# Canonical bond integrals: ratios and distance laws

In MnO an oxygen p orbital meets a manganese d orbital through two bond integrals, $V_{pd\sigma}$ and $V_{pd\pi}$. One model of the orbital tails fixes their ratio, and with it the ratios and distance laws for every pair of angular momenta. You will derive the formula twice and then apply it to MnO.

## 1. The model and the conventions

Atom A sits at the origin and atom B at $R\hat z$. The $z$ axes of both atoms point from A to B, and their $x$ axes are parallel. Orbital $l$ is on A and orbital $l'$ is on B. The labels $\sigma,\pi,\delta$ mean $m=0,1,2$, with $0\le m\le\min(l,l')$.

The angular functions are real and normalised:

$$Y_{lm}=n_{lm}P_l^m(\cos\theta)\cos m\varphi,\qquad n_{lm}=\sqrt{\frac{(2-\delta_{m0})(2l+1)}{4\pi}\frac{(l-m)!}{(l+m)!}} .$$

Here $P_l^m(x)=(1-x^2)^{m/2}\,d^mP_l/dx^m$, without the factor $(-1)^m$.

Each atom has a spherical potential confined to its own ball, and the two balls do not overlap. Between them the potential is constant, and the orbital energy $E$ equals that constant. Let $w_A$ and $w_B$ be the potentials minus $E$ inside the balls, and zero outside. Then

$$H-E=-\frac{\hbar^2}{2m_e}\nabla^2+w_A+w_B .$$

Each orbital solves its own one-atom problem at this energy:

$$\left(-\frac{\hbar^2}{2m_e}\nabla^2+w_A\right)\chi_A=0,\qquad \left(-\frac{\hbar^2}{2m_e}\nabla^2+w_B\right)\chi_B=0 .$$

**Stop and predict.** What equation does $\chi_A$ obey outside its ball, and which decaying solution has angular momentum $l$?

It obeys Laplace's equation, so the tails are

$$\chi_A=N_A r^{-l-1}Y_{lm}(\hat r),\qquad \chi_B=N_B\rho^{-l'-1}Y_{l'm}(\hat\rho),\qquad \boldsymbol\rho=\mathbf r-R\hat z .$$

The amplitudes $N_A,N_B$ are taken positive. They do not depend on $m$, because the atomic potentials are spherical.

Define the bond integral as $V_{ll'm}=\int\chi_B(H-E)\chi_A\,d^3r$. Since $(H-E)\chi_A=w_B\chi_A$, the integrand vanishes outside ball B. Using $w_B\chi_B=(\hbar^2/2m_e)\nabla^2\chi_B$ gives

$$V_{ll'm}=\frac{\hbar^2}{2m_e}\int_{\text{ball B}}\chi_A\nabla^2\chi_B\,d^3r. \tag{1}$$

Both routes start from (1).

**A lemma about Legendre functions.** Differentiate Legendre's equation $k$ times and set $x=1$:

$$2(k+1)P_l^{(k+1)}(1)=(l-k)(l+k+1)P_l^{(k)}(1).$$

Starting from $P_l(1)=1$ and multiplying the steps $k=0,\dots,m-1$ gives, for small $\theta$,

$$P_l^m(\cos\theta)\simeq\kappa_{lm}\sin^m\theta,\qquad \kappa_{lm}=\frac{(l+m)!}{2^m\,m!\,(l-m)!}. \tag{2}$$

## 2. Route one: expand the tail about the neighbour

The tail of $\chi_A$ is harmonic everywhere except at A. It therefore has a regular expansion in the open ball of radius $R$ around B.

**Stop and predict.** Which values of $m$ can appear in that expansion?

Rotation about the bond axis leaves the geometry unchanged, so the original $m$ is the one that appears:

$$r^{-l-1}P_l^m(\cos\theta)=\sum_{l'\ge m}c_{l'}\,\rho^{l'}P_{l'}^m(\cos\theta'). \tag{3}$$

To find $c_{l'}$, move close to the axis beyond B, at height $\zeta$ above B with $0<\zeta<R$. Let $\varpi$ be the small distance from the axis. Then $\sin\theta\simeq\varpi/(R+\zeta)$ and $\sin\theta'\simeq\varpi/\zeta$. Insert (2) on both sides and divide by $\varpi^m$:

$$\kappa_{lm}(R+\zeta)^{-(l+m+1)}=\sum_{l'\ge m}c_{l'}\,\kappa_{l'm}\,\zeta^{l'-m}.$$

**Stop and predict.** Where will the alternating sign come from?

It comes from the binomial series with a negative exponent:

$$(R+\zeta)^{-(l+m+1)}=\sum_{k\ge0}(-1)^k\frac{(l+m+k)!}{(l+m)!\,k!}\frac{\zeta^k}{R^{\,l+m+1+k}} .$$

Set $k=l'-m$ and compare powers of $\zeta$:

$$c_{l'}=\frac{\kappa_{lm}}{\kappa_{l'm}}\,\frac{(-1)^{l'-m}(l+l')!}{(l+m)!\,(l'-m)!\,R^{\,l+l'+1}}
=\frac{(-1)^{l'+m}(l+l')!}{(l-m)!\,(l'+m)!\,R^{\,l+l'+1}} .$$

For normalised harmonics the coefficient becomes $C_{l'}=c_{l'}\,n_{lm}/n_{l'm}$:

$$C_{l'}=\frac{(-1)^{l'+m}(l+l')!}{R^{\,l+l'+1}}\sqrt{\frac{2l+1}{2l'+1}}\,\frac{1}{\sqrt{(l+m)!(l-m)!(l'+m)!(l'-m)!}} .$$

**Stop and predict.** This coefficient is not yet symmetric in size under $l\leftrightarrow l'$. What must the integral over ball B supply?

It must supply a factor $2l'+1$. In ball B, $\nabla^2\chi_A=0$, so Green's theorem turns (1) into an integral over the surface of the ball, of radius $s$:

$$V_{ll'm}=\frac{\hbar^2}{2m_e}\oint\left(\chi_A\frac{\partial\chi_B}{\partial\rho}-\chi_B\frac{\partial\chi_A}{\partial\rho}\right)dS .$$

Orthogonality on the sphere selects the term $N_AC_{l'}\rho^{l'}Y_{l'm}$ of $\chi_A$. The radial part is

$$s^2\left[s^{l'}\cdot\bigl(-(l'+1)\bigr)s^{-l'-2}-s^{-l'-1}\cdot l's^{l'-1}\right]=-(2l'+1).$$

The radius $s$ has dropped out. Multiplying by $C_{l'}$ gives

$$\boxed{V_{ll'm}=\frac{\hbar^2N_AN_B}{2m_e}\,\frac{(-1)^{l'+m+1}(l+l')!}{R^{\,l+l'+1}}\sqrt{\frac{(2l+1)(2l'+1)}{(l+m)!(l-m)!(l'+m)!(l'-m)!}}} \tag{4}$$

## 3. Route two: pass the tails through a plane

Return to (1), and this time do not expand anything about B. Choose a plane $z=z_0$ that separates the balls, so $0<z_0<R$.

**Stop and predict.** Can the integration region in (1) grow from ball B to the whole half-space $z>z_0$?

It can, because $\nabla^2\chi_B=0$ outside ball B. In this half-space $\nabla^2\chi_A=0$ as well, so Green's theorem applies again. On a distant hemisphere of radius $L$, the surface integral is at most of order $L^{-(l+l'+1)}$ and vanishes as $L\to\infty$. The outward normal on the plane is $-\hat z$, hence

$$V_{ll'm}=\frac{\hbar^2}{2m_e}\int_{z=z_0}\left(\chi_B\,\partial_z\chi_A-\chi_A\,\partial_z\chi_B\right)d^2\varpi. \tag{5}$$

### Write each tail as a sum of decaying waves

For $z>0$, consider

$$F(\varpi,z)=\int_0^\infty k^l e^{-kz}J_m(k\varpi)\,dk .$$

Each function $e^{-kz}J_m(k\varpi)\cos m\varphi$ is harmonic, so $F\cos m\varphi$ is harmonic.

**Stop and predict.** If all lengths are multiplied by $\lambda$, how does $F$ change?

Substituting $k\to k/\lambda$ shows that $F$ is multiplied by $\lambda^{-l-1}$. Thus $F=r^{-l-1}f(\theta)$, where $f$ obeys the associated Legendre equation with indices $l,m$ and is bounded at $\theta=0$. This makes $f$ a multiple of $P_l^m(\cos\theta)$.

Near the axis $J_m(k\varpi)\simeq(k\varpi)^m/(2^m m!)$, so

$$F\simeq\frac{\varpi^m}{2^m m!}\,\frac{(l+m)!}{z^{\,l+m+1}} .$$

Comparison with (2) fixes the multiple as $(l-m)!$:

$$r^{-l-1}P_l^m(\cos\theta)=\frac{1}{(l-m)!}\int_0^\infty k^l e^{-kz}J_m(k\varpi)\,dk,\qquad z>0. \tag{6}$$

Equation (6) serves $\chi_A$ on the plane directly. The plane lies below B, so $\chi_B$ needs the reflection rule $P_{l'}^m(-x)=(-1)^{l'+m}P_{l'}^m(x)$:

$$\rho^{-l'-1}P_{l'}^m(\cos\theta')=\frac{(-1)^{l'+m}}{(l'-m)!}\int_0^\infty k^{l'}e^{-k(R-z)}J_m(k\varpi)\,dk,\qquad z<R .$$

### Do the plane integral

The derivative $\partial_z$ brings down $-k$ from $\chi_A$ and $+k$ from $\chi_B$. On the plane these derivatives fall off at least as fast as $\varpi^{-3}$. Their Hankel transforms therefore exist, and the order of integration may be exchanged. In compact form the transform rule reads

$$\int_0^\infty J_m(k\varpi)J_m(k'\varpi)\,\varpi\,d\varpi=\frac{\delta(k-k')}{k} .$$

**Stop and predict.** After $k'=k$ is imposed, what remains of $z_0$?

Nothing remains, since $e^{-kz_0}e^{-k(R-z_0)}=e^{-kR}$. The two terms in (5) contribute equally, and together they give

$$-2\int_0^\infty k^{\,l+l'}e^{-kR}\,dk=-\frac{2\,(l+l')!}{R^{\,l+l'+1}} .$$

The distance law and the factor $(l+l')!$ arise together from one integral. The azimuthal integral is $\int_0^{2\pi}\cos^2m\varphi\,d\varphi=2\pi/(2-\delta_{m0})$. Collecting the normalisations,

$$\frac{2\pi\,n_{lm}n_{l'm}}{(2-\delta_{m0})(l-m)!(l'-m)!}
=\frac12\sqrt{\frac{(2l+1)(2l'+1)}{(l+m)!(l-m)!(l'+m)!(l'-m)!}} .$$

Multiply this by $-2(l+l')!/R^{\,l+l'+1}$, by the reflection sign $(-1)^{l'+m}$ and by $\hbar^2N_AN_B/2m_e$. The product is (4), including its sign and prefactor.

## 4. What each route assumes

**Both routes** use the following premises:

- The potential is a sum of two spherical, confined, non-overlapping parts on a constant background.
- Both orbitals belong to the same energy $E$, equal to that background.
- The bond integral is the matrix element of $H-E$ defined in section 1.
- For the distance law, $N_A$ and $N_B$ stay fixed as $R$ changes. The ratios at one $R$ do not need this premise, since the amplitudes cancel.

**Route one** uses $\chi_A$ inside ball B, where it must have the harmonic tail form. From $\chi_B$ it needs the value and radial slope on the surface of that ball. Its mathematical tools are the regular expansion of a harmonic function and the binomial series for $\zeta<R$.

**Route two** uses both tails over an entire separating plane and requires them to stay harmonic through the half-space beyond it, apart from $\chi_B$ inside ball B. It also uses their decay at infinity. Its mathematical tools are the wave representation (6) and the Hankel transform.

## 5. Read off the ratios

For fixed $l,l'$, everything in (4) that does not contain $m$ is common. Multiplying by the constant $\sqrt{(2l)!(2l')!}$ leaves

$$V_{ll'm}\propto(-1)^{l'+m+1}\sqrt{\binom{2l}{l+m}\binom{2l'}{l'+m}} .$$

**Stop and predict.** For $l=l'=2$, which row of Pascal's triangle gives the answer?

The fourth-power row, 1, 4, 6, 4, 1, read outward from its centre. With the signs, the results are:

| Pair | Ratios for $m=0,1,2,\dots$ | Distance law |
|---|---|---|
| pp | $2:-1$ | $R^{-3}$ |
| pd | $-\sqrt3:1$ | $R^{-4}$ |
| dd | $-6:4:-1$ | $R^{-5}$ |
| ff | $20:-15:6:-1$ | $R^{-7}$ |

You can check the rows with $l=l'\ge1$ yourself. Count $m=0$ once and each $m>0$ twice, because of the partner orbital with $\sin m\varphi$. The sum is proportional to $\sum_m(-1)^m\binom{2l}{l+m}$, taken from $m=-l$ to $l$, which is $\pm(1-1)^{2l}=0$. For dd this reads $-6+8-2=0$.

The order of the labels matters. Exchanging $l$ and $l'$ in (4) multiplies the integral by $(-1)^{l+l'}$, so $V_{dp\sigma}=-V_{pd\sigma}$ when the axes still point from the first atom to the second.

The magnitude $|V_{ll'm}|$, divided by $|V_{pd\pi}|$ for pd and by $|V_{dd\delta}|$ for dd, both taken at a reference distance $R_0$, is plotted against $R/R_0$ on logarithmic axes, with $N_A$ and $N_B$ held fixed. Within each pair the lines are parallel, so the ratios do not depend on distance. The dd lines fall more steeply than the pd lines, as $R^{-5}$ against $R^{-4}$.

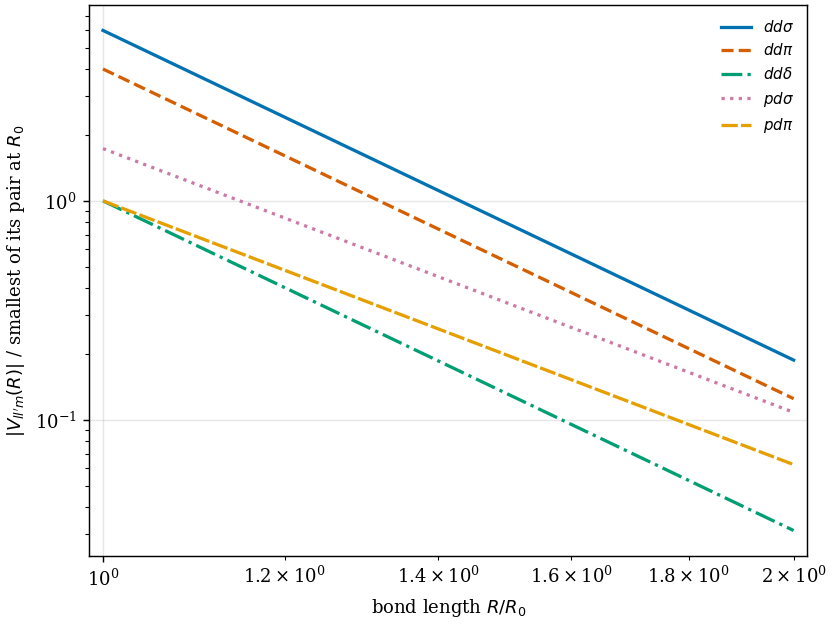

## 6. Apply it to MnO

Put the oxygen p orbital first and the manganese d orbital second, and adopt the premises of section 4 for this pair. The model then gives

$$\frac{V_{pd\sigma}}{V_{pd\pi}}=-\sqrt3 ,$$

or −1.732 as a decimal. With an assumed $V_{pd\pi}$ of 0.7 eV, the model value of $V_{pd\sigma}$ is −1.21 eV.

**Stop and predict.** In rock salt, six oxygen atoms surround each manganese atom along the cube axes. Which couples more strongly to all their p orbitals together, $d_{3z^2-r^2}$ or $d_{xy}$?

Add the squared matrix elements:

- For $d_{3z^2-r^2}$, the two oxygens on the $z$ axis give $V_{pd\sigma}^2$ each. Seen along a bond in the $xy$ plane, the $\sigma$ component of this orbital has amplitude $P_2(0)=-\tfrac12$, and it has no $\pi$ component. The four in-plane oxygens give $\tfrac14V_{pd\sigma}^2$ each, so the total is $3V_{pd\sigma}^2$.
- For $d_{xy}$, each of the four in-plane oxygens gives $V_{pd\pi}^2$. Along the $z$ bonds the orbital has $\delta$ symmetry and no p partner. The total is $4V_{pd\pi}^2$.

With $V_{pd\sigma}^2=3V_{pd\pi}^2$, the totals stand in the ratio $9:4$, and $d_{3z^2-r^2}$ couples more strongly.

**Stop and predict.** If MnO is compressed, does the ratio $V_{pd\sigma}/V_{pd\pi}$ change?

In this model it does not, since both integrals scale as $R^{-4}$. Their sizes do change. Let $B$ be the bulk modulus, held constant during compression, and let $\Omega$ be the volume. From $d\Omega/\Omega=-dp/B$ and $R\propto\Omega^{1/3}$,

$$\frac{V_{pd}(p)}{V_{pd}(0)}=\left(\frac{R(p)}{R(0)}\right)^{-4}=\exp\left(\frac{4p}{3B}\right).$$

For paramagnetic rock-salt MnO at room temperature, take $B$ = 154 GPa (compiled value, arXiv:2001.10975). At a pressure of 5 GPa the bond shortens by 1.08 %, and both pd integrals grow in magnitude by 4.42 %. With the assumed starting value above, $V_{pd\sigma}$ becomes −1.27 eV.

For a dd pair between neighbouring manganese atoms, the exponent 5 replaces 4. Under the same premises the dd integrals grow in magnitude by 5.56 %, while their ratios stay at $-6:4:-1$.